# How much does thermal diffusion reduce the transport-limited growth rate from SiCl₄ in H₂?

**Question.** I am modelling silicon epitaxy from dilute SiCl₄ in H₂. The wafer is at 1200 °C and the gas beyond the boundary film is cool. I treat the film as stagnant, with a linear temperature profile, and let the surface consume every SiCl₄ molecule that reaches it. Fick's law then gives me a flux $cDx_g/\delta$. How does this flux change when thermal diffusion drives the heavy SiCl₄ away from the hot wafer? I would like a closed formula with every step justified.

---

**Answer.** The flux, and with it the growth rate, is multiplied by

$$
R=\frac{(\alpha+1)(t-1)}{t^{\alpha+1}-1},\qquad t=\frac{T_s}{T_g},
$$

where $\alpha>0$ is the thermal diffusion factor of SiCl₄ in H₂, $T_s$ is the surface temperature and $T_g$ is the gas temperature at the outer edge of the film. Both temperatures are absolute.

## Premises and conventions

Let $y$ run from the gas edge of the film, $y=0$, to the wafer surface, $y=\delta$. A flux is positive when it points toward the wafer. The mole fraction of SiCl₄ is $x(y)$, with $x(0)=x_g$. The premises are:

1. The film is steady and one-dimensional, has uniform pressure, and contains no gas-phase reactions.
2. SiCl₄ is dilute and the feed contains no HCl. Terms of second order in the mole fractions of SiCl₄ and HCl are dropped.
3. The temperature is linear: $T(y)=T_g+(T_s-T_g)\,y/\delta$, with $T_s>T_g$.
4. The product $cD$ of total molar concentration and diffusion coefficient is constant across the film, and so is $\alpha$.
5. The surface consumes SiCl₄ so fast that $x(\delta)=0$. This is the transport limit.
6. The surface reaction is $\mathrm{SiCl_4+2H_2\to Si+4HCl}$, and all the silicon it releases enters the layer.

The comparison with and without thermal diffusion is made at the same $x_g$, $\delta$, $cD$ and temperature profile.

## Step 1: the flux law for a dilute precursor

For a binary mixture, the molar flux of the heavy species relative to the molar-average velocity is

$$
J=-cD\left[\frac{dx}{dy}+\alpha\,x(1-x)\,\frac{1}{T}\frac{dT}{dy}\right].
$$

This fixes the sign convention: for $\alpha>0$ the second term drives the heavy species toward lower temperature. Here $dT/dy>0$, so that term points away from the wafer.

The flux relative to the fixed wafer also contains convection. If $N$ is the SiCl₄ flux, the surface reaction requires an H₂ flux $2N$ and an HCl flux $-4N$. The total molar flux is therefore $N+2N-4N=-N$, and

$$
N=J+x(-N)\quad\Longrightarrow\quad N(1+x)=J.
$$

Since $N$ is itself of first order in $x_g$, the product $xN$ is of second order and drops out under premise 2. The same premise replaces $x(1-x)$ by $x$. The HCl mole fraction is also of first order, because HCl enters the film through the flux $4N$ alone. Its influence on the SiCl₄ flux is then of second order, which justifies the binary law. What remains is

$$
N=-cD\left[\frac{dx}{dy}+\frac{\alpha x}{T}\frac{dT}{dy}\right].
$$

In a steady film without gas-phase reactions, conservation of SiCl₄ gives $dN/dy=0$. Thus $N$ is one constant, still to be found.

## Step 2: an integrating factor

Multiply the bracket by $T^\alpha$. Because $\alpha$ is constant, the product rule gives

$$
\frac{d}{dy}\left(xT^\alpha\right)
=T^\alpha\frac{dx}{dy}+\alpha xT^{\alpha-1}\frac{dT}{dy}
=T^\alpha\left[\frac{dx}{dy}+\frac{\alpha x}{T}\frac{dT}{dy}\right].
$$

The flux law therefore becomes

$$
\frac{d}{dy}\left(xT^\alpha\right)=-\frac{N}{cD}\,T^\alpha .
$$

## Step 3: integrate across the film

Integrate from $y=0$ to $y=\delta$. Both $N$ and $cD$ are constant and come out of the integral:

$$
x(\delta)T_s^\alpha-x_gT_g^\alpha=-\frac{N}{cD}\int_0^\delta T^\alpha\,dy .
$$

The transport limit removes the first term, so

$$
x_gT_g^\alpha=\frac{N}{cD}\int_0^\delta T^\alpha\,dy .
$$

For the linear profile, $dy=\delta\,dT/(T_s-T_g)$. Hence

$$
\int_0^\delta T^\alpha\,dy
=\frac{\delta}{T_s-T_g}\int_{T_g}^{T_s}T^\alpha\,dT
=\frac{\delta\left(T_s^{\alpha+1}-T_g^{\alpha+1}\right)}{(\alpha+1)(T_s-T_g)} .
$$

Solving for the flux gives

$$
N=\frac{cDx_g}{\delta}\,
\frac{(\alpha+1)(T_s-T_g)T_g^\alpha}{T_s^{\alpha+1}-T_g^{\alpha+1}} .
$$

Now divide the numerator and denominator of the second fraction by $T_g^{\alpha+1}$:

$$
N=\frac{cDx_g}{\delta}\,
\frac{(\alpha+1)(t-1)}{t^{\alpha+1}-1}.
$$

## Step 4: compare with Fick's law

Without thermal diffusion, $\alpha=0$ and $N=-cD\,dx/dy$. The mole fraction then falls linearly from $x_g$ to zero, which gives $N_0=cDx_g/\delta$. The ratio is

$$
\boxed{R=\frac{N}{N_0}=\frac{(\alpha+1)(t-1)}{t^{\alpha+1}-1}}
$$

Each consumed SiCl₄ molecule adds one silicon atom to the layer. If $V_m$ is the molar volume of the solid, the growth rate is $G=V_mN$ with thermal diffusion and $G_0=V_mN_0$ without it. Therefore $G/G_0=R$ as well.

## Why the factor is below one

Step 3 also gives the reciprocal of $R$ as an average over the film:

$$
\frac1R=\frac1\delta\int_0^\delta\left(\frac{T}{T_g}\right)^\alpha dy .
$$

For $\alpha>0$ and $t>1$, the integrand rises from $1$ at the gas edge to $t^\alpha$ at the wafer. Its average lies between these values, so

$$
t^{-\alpha}<R<1 .
$$

At every interior point the integrand grows with $\alpha$ and with $t$. A larger thermal diffusion factor or a larger temperature ratio thus lowers $R$ further.

For a small temperature difference, put $s=y/\delta$ and expand the integrand to first order in $t-1$:

$$
\frac1R=\int_0^1\left[1+(t-1)s\right]^\alpha ds
=1+\frac{\alpha(t-1)}2+O\!\left((t-1)^2\right),
$$

so $R=1-\alpha(t-1)/2+O((t-1)^2)$. In particular, $R\to1$ as the film becomes isothermal.

## Where the reduction acts

At the surface $x=0$, so the thermal-diffusion term vanishes there. The flux is nevertheless reduced, as the mole-fraction profile shows. Integrating the equation of step 2 from $y$ to $\delta$, and writing $\theta=T(y)/T_g=1+(t-1)s$, gives

$$
\frac{x}{x_g}=\theta^{-\alpha}\,
\frac{t^{\alpha+1}-\theta^{\alpha+1}}{t^{\alpha+1}-1}.
$$

This equals $1$ at $\theta=1$ and $0$ at $\theta=t$. Both $\theta$-dependent factors decrease toward the wafer, so $x\le x_g$ throughout the film.

In units of $N_0$, the flux law reads

$$
R=-\frac{d(x/x_g)}{ds}-\alpha\,\frac{x}{x_g}\,\frac{t-1}{\theta}.
$$

- **At the gas edge**, thermal diffusion contributes $-\alpha(t-1)$, and ordinary diffusion contributes $R+\alpha(t-1)$.
- **At the wafer**, thermal diffusion contributes zero, and ordinary diffusion contributes $R$.

Thermal diffusion therefore acts on the growth rate by lowering the concentration gradient at the wafer from $x_g/\delta$ to $Rx_g/\delta$.

## Numerical illustration

Take a wafer at 1200 °C, which is 1473.15 K, and gas at 300 K at the film edge. For the model, let the thermal diffusion factor have the assumed value $\alpha=$ 0.5, and let the growth rate calculated without thermal diffusion have the assumed value $G_0=$ 40 nm/s.

| Quantity | Value |
|---|---:|
| Temperature ratio $t$ | 4.91 |
| $t^{\alpha+1}$ | 10.9 |
| Reduction factor $R$ | 0.594 |
| Growth rate $G=RG_0$ | 23.7 nm/s |
| Reduction of the growth rate | 40.6 % |

At the gas edge, the ordinary diffusion flux is 2.55 $N_0$ toward the wafer, while thermal diffusion carries 1.96 $N_0$ back toward the cool gas. Their difference is the net flux, 0.594 $N_0$.

With these assumed parameters, the model's growth rate falls from 40 to 23.7 nm/s when thermal diffusion is included.

With thermal diffusion, the mole-fraction profile sags below the straight Fick line and reaches the wafer with a smaller slope. Both profiles show $x/x_g$ across the film for a wafer at 1200 °C and gas at 300 K, one with $\alpha=$ 0.5 and the other with $\alpha=0$. The ratio of their slopes at the wafer is the reduction factor $R=$ 0.594.

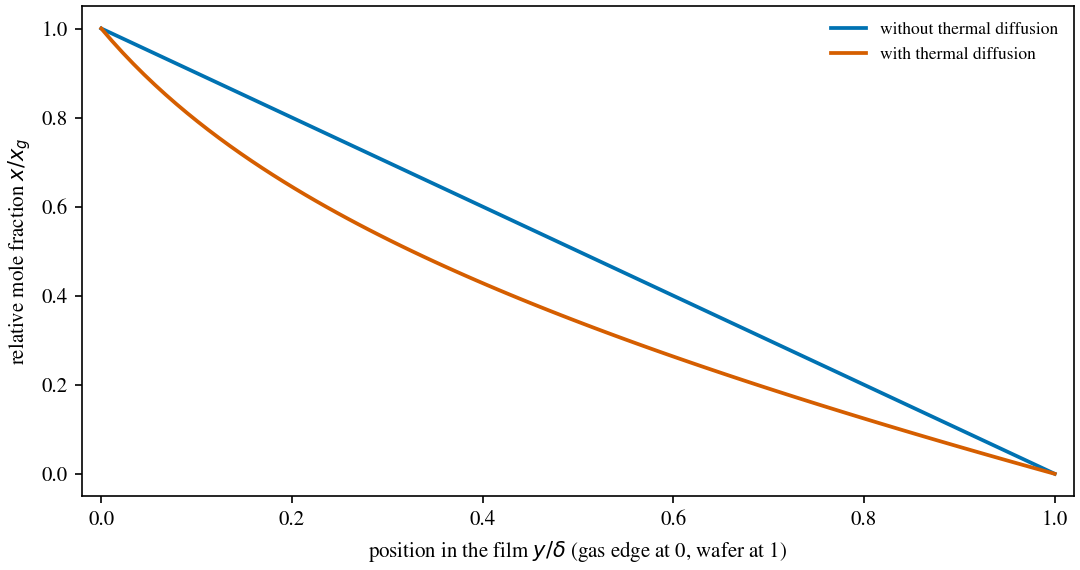

